Margin comments on the Schulman kernel: the top whose nuclei carry no labels

A rigid spherical top with moment of inertia I has the Hamiltonian H = hcB Ĵ², where Ĵ is the angular momentum in units of ħ and hcB = ħ²/(2I). Write θ = hcB/k_B, x = T/θ and t = θ/(4T) = 1/(4x). On the unit sphere S³, which is the group SU(2), the solution of ∂K/∂t = ΔK that starts as a delta function is Schulman's kernel

K(χ,t) = (4πt)^(−3/2) e^t Σₙ [(χ + 2πn)/sin χ] exp[−(χ + 2πn)²/(4t)].   (1)

Here χ, between 0 and π, is the geodesic distance from the starting point, Σₙ runs over all integers, and the values at χ = 0 and χ = π are limits. The two characters of π₁(SO(3)) = Z₂ select integer or half-integer J. In either sector the partition function at large x is

Z = Z₀ [1 + O(x exp(−π²x))],   Z₀ = √π x^(3/2) exp[1/(4x)].   (2)

Formula (2) assumes that the nuclei carry labels, so that two different rotations of the body give two different configurations. For CH₄ this assumption is dropped below, and the following ones are kept. The molecule is a rigid regular tetrahedron of four protons of spin 1/2 around a spinless central nucleus. Its electronic and vibrational state is unchanged by the rotations that carry the tetrahedron into itself. H does not act on the nuclear spins. The gas is ideal, its translation is classical, and rotation and nuclear spin are in thermal equilibrium. All numbers below belong to this model.

Beside "unit sphere": why t is θ/(4T).

A unit quaternion q = (cos χ, û sin χ) stands for the rotation through the angle φ = 2χ about the unit vector û. Distances on the sphere are thus half the rotation angles, and −Δ = 4Ĵ². The eigenvalues of −Δ on S³ are m² − 1 with m = 1, 2, 3, …, each with m² hyperspherical harmonics. Putting m = 2J + 1 gives m² − 1 = 4J(J + 1) and the degeneracy (2J + 1)². It follows that H/(k_BT) = −tΔ with t = θ/(4T), so K is the position matrix element of the Boltzmann operator. It is normalised with the measure of the unit sphere, whose volume is 2π².

Beside the sum over n: from levels to paths.

By the addition theorem, the harmonics of level m contribute m sin(mχ)/(2π² sin χ) to the kernel. Therefore

K(χ,t) = [1/(2π² sin χ)] Σ_(m≥1) m sin(mχ) exp[−(m² − 1)t].   (3)

For t > 0 Poisson's summation formula gives

1 + 2 Σ_(m≥1) cos(mχ) exp(−m²t) = √(π/t) Σₙ exp[−(χ + 2πn)²/(4t)].

Differentiating with respect to χ and dividing by −2 yields

Σ_(m≥1) m sin(mχ) exp(−m²t) = [√π/(4t^(3/2))] Σₙ (χ + 2πn) exp[−(χ + 2πn)²/(4t)].

Inserting this in (3) gives (1), with the factor e^t coming from the −1 in m² − 1. Term n belongs to the great-circle path of length |χ + 2πn| between the two points. No statement about the nuclei beyond the form of H has entered, so (1) remains available when the labels are removed.

Beside "two characters": the passage to SO(3).

The quaternions q and −q describe the same rotation. SO(3) is therefore S³ with opposite points identified, and its volume is π². A character of Z₂ assigns a sign σ = ±1 to the loop from q to −q, and the wave functions of that sector obey ψ(−q) = σψ(q). If q lies at distance χ from the starting point, −q lies at distance π − χ. The kernel of the sector is then

K_σ(χ,t) = K(χ,t) + σK(π − χ,t).   (4)

Since sin[m(π − χ)] = (−1)^(m+1) sin(mχ), the choice σ = +1 doubles the terms of (3) with odd m and cancels the others, which leaves integer J. The choice σ = −1 leaves half-integer J.

Define W_σ(φ) = π² K_σ(φ/2, t). From (3), with J running over the values of the sector,

W_σ(φ) = Σ_J (2J + 1) c_J(φ) exp[−J(J + 1)/x],
c_J(φ) = sin[(2J + 1)φ/2]/sin(φ/2).   (5)

The function c_J(φ) is the trace of a rotation through φ in the representation J.

The path form of W_σ follows from (1). The first term of (4) supplies the arguments χ + πn with even n. The second supplies the arguments −(χ + πn) with odd n, and because the summand of (1) is odd in its argument, these terms enter with the sign −σ. The common prefactor is π²(4πt)^(−3/2) e^t = Z₀. Hence

W_σ(φ) = Z₀ Σₙ (−σ)ⁿ [(φ + 2πn)/(2 sin(φ/2))] exp[−x(φ + 2πn)²/4].   (6)

Each exponent is a classical action. A top that turns uniformly through the angle Φ in the imaginary time ħ/(k_BT) has the Euclidean action IΦ²k_BT/(2ħ), and this divided by ħ is xΦ²/4.

Beside the error term of (2): a full turn.

The partition function of the labelled top is the volume π² times the diagonal value of the kernel, so Z = W_σ(0). At φ = 0 the numerators in (6) cancel between n and −n, and the denominator vanishes too. L'Hôpital's rule gives

Z = Z₀ Σₙ (−σ)ⁿ (1 − 2π²n²x) exp(−π²n²x).   (7)

The term n = 0 is Z₀. The terms n = ±1 add the relative correction σε, where

ε = 2(2π²x − 1) exp(−π²x).

This proves (2). The exponent π²x is the action xΦ²/4 of one full turn, Φ = 2π, which is the shortest rotation that brings a labelled body back to its starting configuration.

Beside (4): where the labels enter.

The assumption enters in (4), where the points equivalent to q are taken to be q and −q. That choice fixes both the list of images and the volume π² over which the trace is taken.

Let a₁, …, a₄ be the positions of the protons in the body frame, so that the orientation R puts proton i at Ra_i. Twelve rotations g carry the tetrahedron into itself, and they form a group G. They are the identity, eight rotations through 2π/3 (four bond axes, two senses each) and three rotations through π about the axes that join the midpoints of opposite edges. Each permutes the vertices: ga_i = a_p(i). The orientation Rg therefore puts proton i where R put proton p(i). Without labels, R and Rg are the same arrangement in space.

Each element of G corresponds to two quaternions, which gives a group G* of order 24, the binary tetrahedral group. It acts on S³ by right multiplication, and no element other than 1 has a fixed point. Since S³ is simply connected, the configuration space S³/G* has the fundamental group G*, and its volume is 2π²/24 = π²/12.

A rotation through φ has its two quaternions at the distances φ/2 and π − φ/2 from 1. Every point of S³ thus has eight images at the distance π/3, six at π/2, eight at 2π/3 and one at π. The shortest loop from a point to one of its images has shrunk from π to π/3. The exponents of (1) are quadratic in length, so the smallest nonzero exponent falls from π²x to π²x/9.

Beside "identical protons": the condition that replaces the labels.

Refer the spin components to fixed laboratory axes. The wave function ψ then depends on the nuclear positions and has 2⁴ = 16 spin components. The quaternions q and −q give the same positions, so σ = +1. From here on W stands for W_σ with σ = +1.

The labelled tetrahedron has two mirror-image forms, which no rotation connects and between which the rigid model has no transitions. An odd permutation of the protons carries one form into the other. Antisymmetry therefore fixes ψ on the second form from its values on the first, and each state is counted once by working on the first form.

The conditions that remain come from the twelve even permutations, which are those produced by G. For these the Pauli principle demands the sign +1. Let Π(g) permute the spins along with the positions, so that it turns a spin function f(s₁, …, s₄) into f(s_p(1), …, s_p(4)), and define

(U_g ψ)(R) = Π(g) ψ(Rg).

These operators obey U_g U_g′ = U_gg′ and commute with H. The allowed states satisfy U_g ψ = ψ for all g in G, and the projector on them is

P = (1/12) Σ_g U_g.   (8)

The partition function of rotation and nuclear spin is Q = Tr[P exp(−H/(k_BT))].

Beside the trace: the kernel is needed off its diagonal.

Each term of Q is the product of a spin trace and an integral over orientations. The integrand is the kernel (4) between R and Rg. Multiplication by a unit quaternion preserves distances on S³, so the distance between these two points is φ_g/2 for every R, where φ_g is the rotation angle of g. The integral is therefore π² times a constant, and by definition it equals W(φ_g). Thus

Q = (1/12) Σ_g tr Π(g) W(φ_g).   (9)

The trace of Π(g) counts the product spin states that the permutation leaves unchanged. In such a state all spins within one cycle are equal, so each cycle contributes a factor 2. The identity has four cycles and the trace 16. A rotation through 2π/3 moves three protons in one cycle and leaves the fourth in place, which makes two cycles and the trace 4. A rotation through π exchanges two pairs, which again makes two cycles and the trace 4. With eight rotations of the first kind and three of the second,

Q = (1/12) [16 W(0) + 32 W(2π/3) + 12 W(π)]
  = (4/3) [W(0) + 2 W(2π/3) + (3/4) W(π)].   (10)

Within the stated model, (10) holds at every T > 0.

Beside (10): the first correction.

Put φ = 2π/3 in (6), so that 2 sin(φ/2) = √3. The term n = 0 is the turn through 2π/3. The term n = −1 is the turn through 4π/3 in the opposite sense, and its two minus signs cancel. For φ = π the denominator is 2, and the terms n = 0 and n = −1 are equal. Therefore

W(2π/3)/Z₀ = [2π/(3√3)] [exp(−π²x/9) + 2 exp(−4π²x/9) − 4 exp(−16π²x/9) − …],
W(π)/Z₀ = π [exp(−π²x/4) − 3 exp(−9π²x/4) + …].   (11)

Insert (7) and (11) in (10), and order the terms by their exponents:

Q = (4/3) Z₀ (1 + δ),
δ = δ₁ + δ₂ + δ₃ + ε + O(exp(−16π²x/9)),   (12)

with

δ₁ = [4π/(3√3)] exp(−π²x/9),
δ₂ = (3π/4) exp(−π²x/4),
δ₃ = [8π/(3√3)] exp(−4π²x/9).   (13)

Q differs from Z₀ in two ways. The first is the constant factor 4/3 = 16/12, made of the 16 spin states and the twelvefold reduction of the volume. The second is the temperature-dependent correction δ, whose leading term at large x is δ₁. The four terms δ₁, δ₂, δ₃ and ε belong, in this order, to the images at the distances π/3, π/2, 2π/3 and π.

The coefficient of δ₁ is the product of three factors. There are 8 nearest images. The spin trace of each, relative to that of the identity, is 4/16. The factor χ/sin χ of (1) at χ = π/3 is 2π/(3√3). Their product is 4π/(3√3) = 2.42. The sign is positive although the protons are fermions, because a cycle of three particles is an even permutation.

The next two terms stand to the first in the ratios

δ₂/δ₁ = (9√3/16) exp(−5π²x/36),   δ₃/δ₁ = 2 exp(−π²x/3).

Since 9√3/16 < 1, δ₂ is smaller than δ₁ at every x > 0, and both ratios decrease as the temperature rises.

Beside (12): the same result counted in levels.

Inserting the level form (5) in (10) gives

Q = Σ_J (2J + 1) g_J exp[−J(J + 1)/x],
g_J = (4/3)(2J + 1) + (8/3) c_J(2π/3) + c_J(π),   (14)

with J = 0, 1, 2, …. The values of c_J(2π/3) are 1, 0, −1, repeating with period 3, and c_J(π) = (−1)^J. For J = 0 to 6 the weights g_J are thus 5, 3, 5, 11, 13, 11 and 21. They are whole numbers, as the trace of a projector must be.

The first term of g_J reproduces (4/3)Z. The term of period 3 produces δ₁ and δ₃, and the term of period 2 produces δ₂. The short paths of (12) and the periodic parts of the weights are therefore two forms of the same contribution. As T → 0, Q tends to g₀ = 5 while (4/3)Z tends to 4/3, so no constant factor converts Z into Q at all temperatures.

Beside "CH₄ gas": the size of the correction.

With the given constant B = 5.24 cm⁻¹, the rotational temperature is θ = 7.54 K. The term δ₁ falls by a factor e for each rise in temperature of 9θ/π² = 6.87 K. The exponential in ε does so for each rise of θ/π² = 0.764 K. The terms of (12) take the following values.

T in K | x | δ₁ | δ₂ | δ₃ | ε
10 | 1.33 | 0.565 | 0.0893 | 0.0144 | 1.04 × 10⁻⁴
20 | 2.65 | 0.132 | 0.00338 | 4.27 × 10⁻⁵ | 4.37 × 10⁻¹⁰
50 | 6.63 | 0.00168 | 1.84 × 10⁻⁷ | 1.12 × 10⁻¹² | 9.72 × 10⁻²⁷
100 | 13.3 | 1.17 × 10⁻⁶ | 1.44 × 10⁻¹⁴ | 2.61 × 10⁻²⁵ | 7.30 × 10⁻⁵⁵
300 | 39.8 | 2.71 × 10⁻¹⁹ | 5.39 × 10⁻⁴³ | 7.58 × 10⁻⁷⁶ | 4.31 × 10⁻¹⁶⁸

In every row δ₁ is larger than the other three terms together. At 20 K it exceeds ε by a factor of 3.0 × 10⁸, so the error term of (2) does not describe the error of (4/3)Z₀ as a value of Q.

The level sum (14), carried through J = 40, gives δ without use of the paths. It yields δ = 0.668 at 10 K, 0.135 at 20 K and 0.00168 at 50 K. The single term δ₁ supplies 84.5 %, 97.5 % and 99.99 % of these values. At 300 K the formulas give Z₀ = 448 and Q = 597, and Q departs from (4/3)Z₀ by the relative amount 2.71 × 10⁻¹⁹.

Solving (13) for the temperature at which δ₁ equals a chosen tolerance η gives

T = (9θ/π²) ln[4π/(3√3 η)].

For η = 0.01 this is 37.7 K, and δ₁ is below η at all higher temperatures. The full-turn term ε has already dropped to the same value at 6.12 K.

As the temperature rises, the full correction δ merges with the term δ₁ of the nearest images, while δ₂, δ₃ and ε fall away the faster, the longer their paths are. The plot shows δ from the level sum (14) and the four terms of (12) against T on a logarithmic scale, for B = 5.24 cm⁻¹. At 20 K the full-turn term ε is down to 4.37 × 10⁻¹⁰, whereas δ is still 0.135, well above the line η = 0.01.

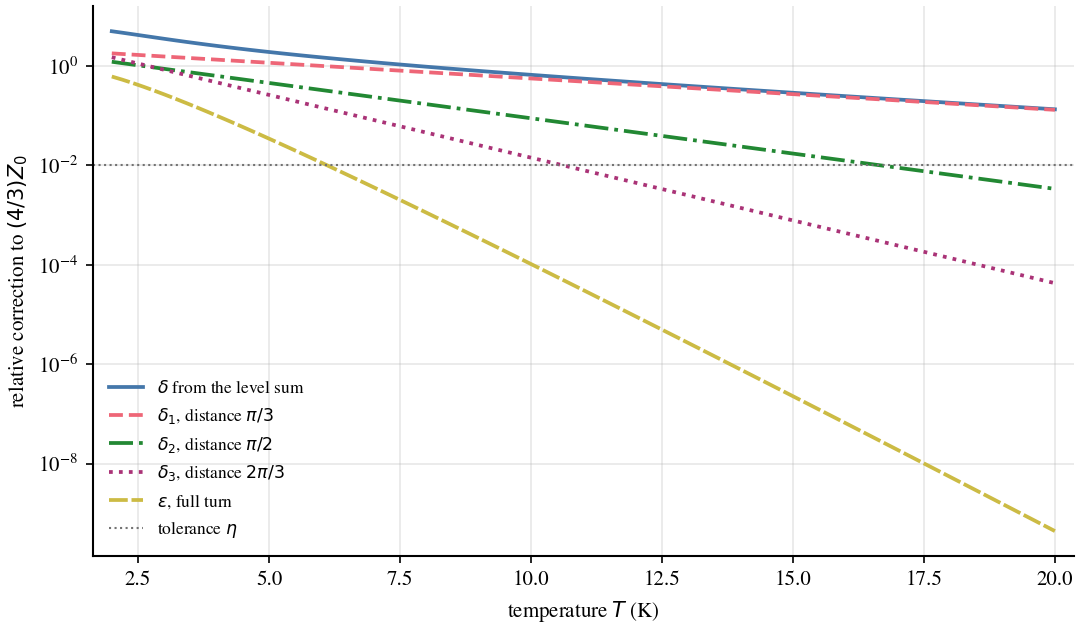

Beside Z₀: what the correction does to the heat capacity.

The heat capacity of rotation and nuclear spin per molecule is C = k_B (d/dx)(x² d ln Q/dx). The factor 4/3 drops out of the derivative. Since x² d ln Z₀/dx = 3x/2 − 1/4, the factor Z₀ contributes the constant (3/2)k_B, and any dependence of C on temperature comes from δ.

Put y = π²x/9, so that δ₁ is proportional to e^(−y). At large x, ln(1 + δ) = δ₁ + O(δ₁²); the term δ₂ is covered by this remainder because 1/4 > 2/9. Then x² dδ₁/dx = −xyδ₁, and a second derivative gives

C/k_B = 3/2 + y(y − 2) δ₁ + O(y²δ₁²).   (15)

At 50 K the correction term in (15) is 0.0644, or 4.29 % of the constant 3/2. This relative change is larger than δ₁ by the factor (2/3)y(y − 2) = 25.6. The variance of J(J + 1)/x with the weights of (14) gives C/k_B directly, and its excess over 3/2 at this temperature is 0.0642. At 100 K the correction term has fallen to 2.13 × 10⁻⁴.

Beside the factor 16: how the correction divides among the spin states.

The total proton spin S = 0, 1 or 2 commutes with every Π(g), so (9) can be restricted to one value of S. Let M be the total spin projection. The numbers of unchanged product states with M = 2, 1, 0 are 1, 4, 6 for the identity, 1, 1, 0 for a rotation through 2π/3, and 1, 0, 2 for a rotation through π.

The states with projection M contain one member of each multiplet with S ≥ M. The trace over the multiplets of spin S is therefore 2S + 1 times the difference between the counts at M = S and M = S + 1. This gives

Q(S = 2) = (5/12) [W(0) + 8 W(2π/3) + 3 W(π)],
Q(S = 1) = (3/12) [3 W(0) − 3 W(π)],
Q(S = 0) = (1/12) [2 W(0) − 8 W(2π/3) + 6 W(π)],   (16)

and the three parts add up to (10). To first order W(2π/3) = Z₀δ₁/2. Dividing (16) by Q gives the equilibrium fractions of molecules, up to terms of order δ₁²:

f(S = 2) = (5/16)(1 + 3δ₁),
f(S = 1) = (9/16)(1 − δ₁),
f(S = 0) = (2/16)(1 − 3δ₁).   (17)

The three shifts add up to zero, and at large x the fractions tend to the ratio 5 : 9 : 2 of the numbers of spin states. At 50 K the paths through one third of a turn raise the fraction with S = 2 by 0.50 % of its limiting value, and they lower the fractions with S = 1 and S = 0 by 0.17 % and 0.50 % of theirs.